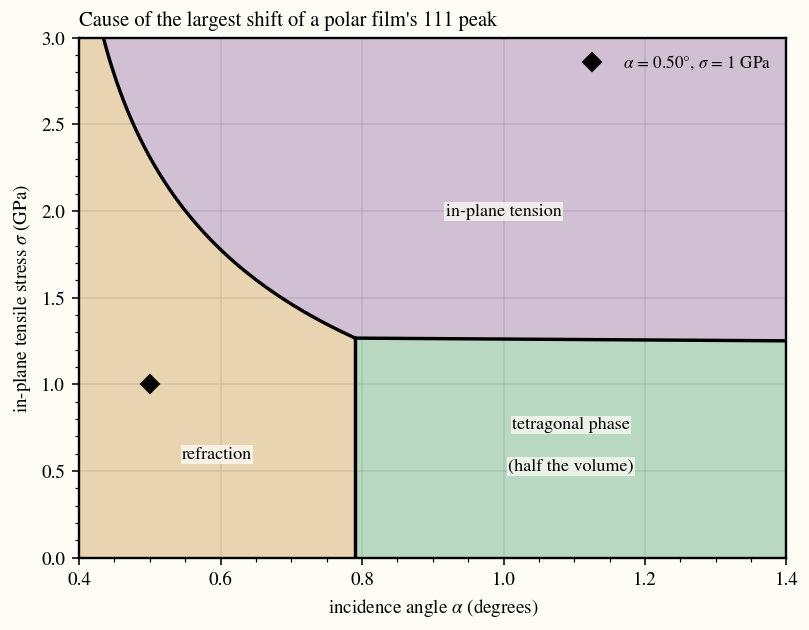

The map compares three causes that each move the 111 peak of a polar orthorhombic hafnia-zirconia film to higher $2\theta$. They are refraction at incidence angle $\alpha$, in-plane tension $\sigma$, and a tetragonal phase filling half the volume, whose line merges with the polar one. Each shift is calculated separately for Cu K$\alpha_1$ radiation at fixed grazing incidence, with rough typical cells, free-electron refraction and isotropic elasticity ($E=200$ GPa, $\nu=0.30$). Colour shows only the largest shift.

**For the conditions at the black diamond, what is the full order of the three shifts, largest first?**

A. Refraction, tension, tetragonal phase  
B. Tension, refraction, tetragonal phase  
C. Refraction, tetragonal phase, tension  
D. Tetragonal phase, refraction, tension

**Answer: C.**

The orange field settles first place. For second place, extend the nearly horizontal green–purple boundary leftwards to $\alpha=0.50^\circ$. On that line, tension and the tetragonal phase give equal shifts. It can be extended because refraction plays no part in this comparison: $\alpha$ enters only through the tilt of the diffracting planes, which has little effect here. The diamond lies below the extended line, so the tetragonal phase outranks tension.

The map also gives the ratios. The strain shift is nearly proportional to stress, and the diamond sits at 1 GPa. Going straight up from it, the height of the extended line in GPa is therefore the ratio of the tetragonal shift to the tension shift. The height of the black curve is the ratio of refraction to tension.

**Why the others fail**

- **A** needs a stress above the extended line. It holds directly above the diamond, between that line and the curve, where refraction still leads but tension has moved into second place.
- **B** needs a stress above the curve itself. It holds in the part of the purple field to the left of the vertical boundary's upward extension, for example at $0.6^\circ$ and 2.5 GPa.
- **D** needs a steeper beam, because refraction weakens as $\alpha$ grows while the tetragonal shift stays fixed. It holds just to the right of the vertical boundary at low stress, for example at $0.85^\circ$ and 0.5 GPa.

So once refraction has been corrected at the diamond, the phase fraction is the next quantity to pin down, but only narrowly. Rounding the cell edges to 0.001 nm already leaves enough freedom in the line splitting to exchange second and third place. Refraction stays first under that rounding.